# Mass of an antiferromagnetic skyrmion pair: limits and scaling

## Premises

I treat the two sublattice textures as rigid, massless skyrmions at $\mathbf r_1,\mathbf r_2$, with gyrocouplings $\pm G$ ($G>0$), equal drag $D$ and a spring of constant $k$. Each core takes half of the applied force $\mathbf F$:

$$G\,\hat z\times\dot{\mathbf r}_1-D\dot{\mathbf r}_1-k\mathbf d+\tfrac12\mathbf F=0,$$
$$-G\,\hat z\times\dot{\mathbf r}_2-D\dot{\mathbf r}_2+k\mathbf d+\tfrac12\mathbf F=0,$$

where $\mathbf d=\mathbf r_1-\mathbf r_2$. With the mean velocity $\mathbf V=(\dot{\mathbf r}_1+\dot{\mathbf r}_2)/2$, the sum and half the difference are

$$G\,\hat z\times\dot{\mathbf d}-2D\mathbf V+\mathbf F=0,\qquad k\mathbf d+\tfrac12D\dot{\mathbf d}=G\,\hat z\times\mathbf V .$$

## Dimensional analysis

$G$ and $D$ carry kg/s, and $k$ carries kg/s². The combination $G^ak^b$ is a mass if $a+b=1$ and $a+2b=0$, so any mass has the form

$$m=\frac{G^2}{k}\,\Phi\!\left(\frac DG,\frac{\omega G}{k}\right).$$

The equations of motion fix $\Phi$. For $D=0$ the second one gives $\mathbf d=(G/k)\,\hat z\times\mathbf V$. Inserting this in the first, with $\hat z\times(\hat z\times\mathbf V)=-\mathbf V$, gives

$$M\dot{\mathbf V}=\mathbf F,\qquad M=\frac{G^2}{k}.$$

The acceleration is parallel to the force, so there is no Hall deflection. The spring energy $kd^2/2$ equals $MV^2/2$: the kinetic energy of the pair is stored in the spring.

In steady motion $\dot{\mathbf d}=0$, so $d=GV/k$ holds for any $D$.

## Frequency and damping

For time dependence $e^{-i\omega t}$ I eliminate $\mathbf d$ and obtain $\mathbf F=Z\mathbf V$ with

$$Z=2D-\frac{i\omega M}{1-i\omega\tau_D},\qquad \tau_D=\frac{D}{2k}.$$

$Z$ is a scalar, so the mean velocity has no transverse part at any frequency. Its inertial and resistive parts are

$$m(\omega)=-\frac{\operatorname{Im}Z}{\omega}=\frac{M}{1+\omega^2\tau_D^2},\qquad \operatorname{Re}Z=2D+\frac{M\omega^2\tau_D}{1+\omega^2\tau_D^2}.$$

- **Low frequency, stiff spring or small drag** ($\omega\tau_D\ll1$): $m\simeq M[1-(\omega D/2k)^2]$, and the drag gains $M\omega^2D/2k$. At $D=0$ the mass is $M$ at every frequency.
- **High frequency, soft spring or large drag** ($\omega\tau_D\gg1$): $m\simeq4kG^2/(\omega D)^2$ and $Z\to2(G^2+D^2)/D$. This is the response of two unbound cores, whose opposite Hall motions cancel in the mean.
- **Small $G$**: the mass vanishes as $G^2$, leaving the drag $2D$.

Two crossovers follow. Inertia $\omega M$ equals the drag $2D$ at $\omega_1=2Dk/G^2$, and the spring stops following at $\omega_2=2k/D$. Their ratio is $\omega_2/\omega_1=(G/D)^2$, so an inertial window requires $D<G$.

The free relaxation rate is the zero of $Z$ at $\omega=-i\gamma$:

$$\gamma=\frac{2Dk}{G^2+D^2}=\omega_1\left[1-\frac{D^2}{G^2}+\dots\right].$$

## Imperfect compensation

If the gyrocouplings sum to $\Gamma$ instead of zero, steady motion obeys $\Gamma\,\hat z\times\mathbf V-2D\mathbf V+\mathbf F=0$. The deflection angle is

$$\theta=\arctan\frac{\Gamma}{2D}.$$

For small $\Gamma$ this is $\Gamma/2D-(\Gamma/2D)^3/3$; for $\Gamma\gg2D$ it is $\pi/2-2D/\Gamma$. The crossover is at $\Gamma=2D$, whatever the spring constant. Small damping therefore tightens the demand on compensation.

## The spring from sublattice exchange

To get $k$, I take the model texture

$$\mathbf n=\frac{(2Rx,\;2Ry,\;r^2-R^2)}{r^2+R^2},$$

with sublattice directions $\mathbf m_1=\mathbf n(\mathbf r)$ and $\mathbf m_2=-\mathbf n(\mathbf r-\mathbf d)$ up to the sign of $\mathbf d$. Let $\sigma$ be the spin angular momentum per area of one sublattice, $\alpha$ the Gilbert damping, and $J\,\mathbf m_1\cdot\mathbf m_2$ the exchange energy per area, $J>0$. Both $|\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)|$ and $(\partial_x\mathbf n)^2$ equal $4R^2/(r^2+R^2)^2$, which integrates to $4\pi$. Thiele's coefficients are then

$$G=4\pi\sigma,\qquad D=4\pi\alpha\sigma .$$

The energy cost of a displacement is

$$E=J\!\int\!(1-\mathbf n\cdot\mathbf n_d)\,d^2r=\int\!\frac{2JR^2d^2\,d^2r}{(r^2+R^2)(|\mathbf r-\mathbf d|^2+R^2)} .$$

Combining the denominators with a Feynman parameter $s$ leaves $2\pi JR^2d^2\int_0^1ds/[R^2+s(1-s)d^2]$, so

$$E=8\pi JR^2\,\frac{u\,\operatorname{arsinh}u}{\sqrt{1+u^2}},\qquad u=\frac{d}{2R}.$$

**Small displacement.** $E=2\pi Jd^2-\pi Jd^4/(3R^2)+\dots$, hence

$$k=4\pi J,\qquad M=\frac{4\pi\sigma^2}{J}.$$

The radius drops out of the mass. It enters through the velocity scale $V_*=kR/G=JR/\sigma$. Steady motion requires $GV=E'(d)$, which gives

$$d=\frac{GV}{k}\left[1+\frac{V^2}{3V_*^2}+\dots\right].$$

At $D=0$ and along a straight line, the momentum $Gd$ is $MV$ times the same bracket.

**Large displacement.** $E\simeq8\pi JR^2\ln(d/R)$, so the restoring force falls as $1/d$. In full, $V=V_*f(u)$ with

$$f=\frac{\operatorname{arsinh}u}{(1+u^2)^{3/2}}+\frac{u}{1+u^2},\qquad f'=\frac{2-u^2-3u\,\operatorname{arsinh}u/\sqrt{1+u^2}}{(1+u^2)^2}.$$

The numerator of $f'$ decreases steadily from 2, so $f$ has one maximum. It lies at $d=$ 1.59 $R$ and sets the top steady speed

$$V_{\max}=f_{\max}V_*,$$

where $f_{\max}=$ 0.837. For a constant force and a pair starting at $d=0$, the nonlinear equations reduce to

$$\frac{G^2+D^2}{2D}\,\dot d=\frac{GF}{2D}-E'(d).$$

If $F>2DV_{\max}$, the right side stays positive and the cores separate without bound.

The steady speed rises with core displacement to its maximum at $d=$ 1.59 $R$ and then falls, so each nonzero speed below $V_{\max}$ belongs to two displacements. The curve is $V/V_*=f(d/2R)$; in these scaled variables it is the same for every $R$, $J$ and $\sigma$.

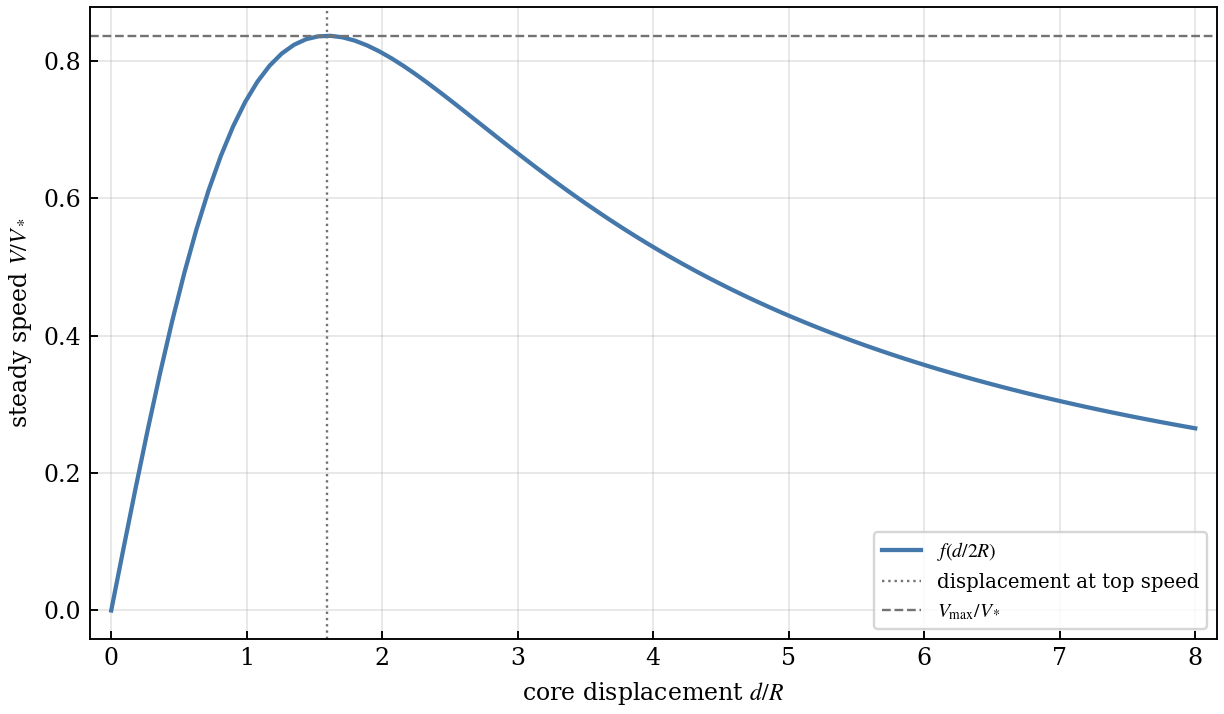

## Numbers: the stiff limit against a soft pair

My model antiferromagnet has assumed values throughout: 10²² spins per cm³ on each sublattice, each with angular momentum $\hbar$; thickness 2 nm; exchange $j=$ 20 meV per sublattice spin; $\alpha=$ 0.01; and $R=$ 10 nm. Thus $\sigma=\hbar Nt$ and $J=jNt$, with $N$ the spin density and $t$ the thickness.

For comparison I keep $\sigma$, $\alpha$ and $R$, but couple two layers with an assumed $J=$ 2 × 10⁻⁴ J/m², as a model synthetic antiferromagnet. The chosen speed is 100 m/s.

| Quantity | Two-sublattice model | Soft bilayer model |
|---|---|---|
| $k$ (N/m) | 0.805 | 0.00251 |
| $M$ (kg) | 8.72 × 10⁻²⁸ | 2.80 × 10⁻²⁵ |
| $d=GV/k$ (nm) | 0.00329 | 1.05 |
| $\omega_1$ (rad/s) | 6.08 × 10¹¹ | 1.90 × 10⁹ |
| $\omega_2$ (rad/s) | 6.08 × 10¹⁵ | 1.90 × 10¹³ |
| $V_{\max}$ (m/s) | 2.54 × 10⁵ | 793 |

At equal $\sigma$, $\alpha$, $R$ and $V$, the mass and displacement scale as $1/J$, while $\omega_1$, $\omega_2$ and $V_{\max}$ scale as $J$. The bilayer pair is heavier by a factor of 320. Its displacement correction $V^2/3V_*^2$ is 0.371 %, against 3.61 × 10⁻⁶ % for the two-sublattice model.

The deflection does not gain from stiffness. With an assumed mismatch $\Gamma/G=$ 1 %, both models deflect by 26.6 degrees, because $\Gamma/2D=(\Gamma/G)/2\alpha$ contains no $J$. Stiff exchange removes inertia and core displacement; compensation of the gyrocouplings removes the Hall angle.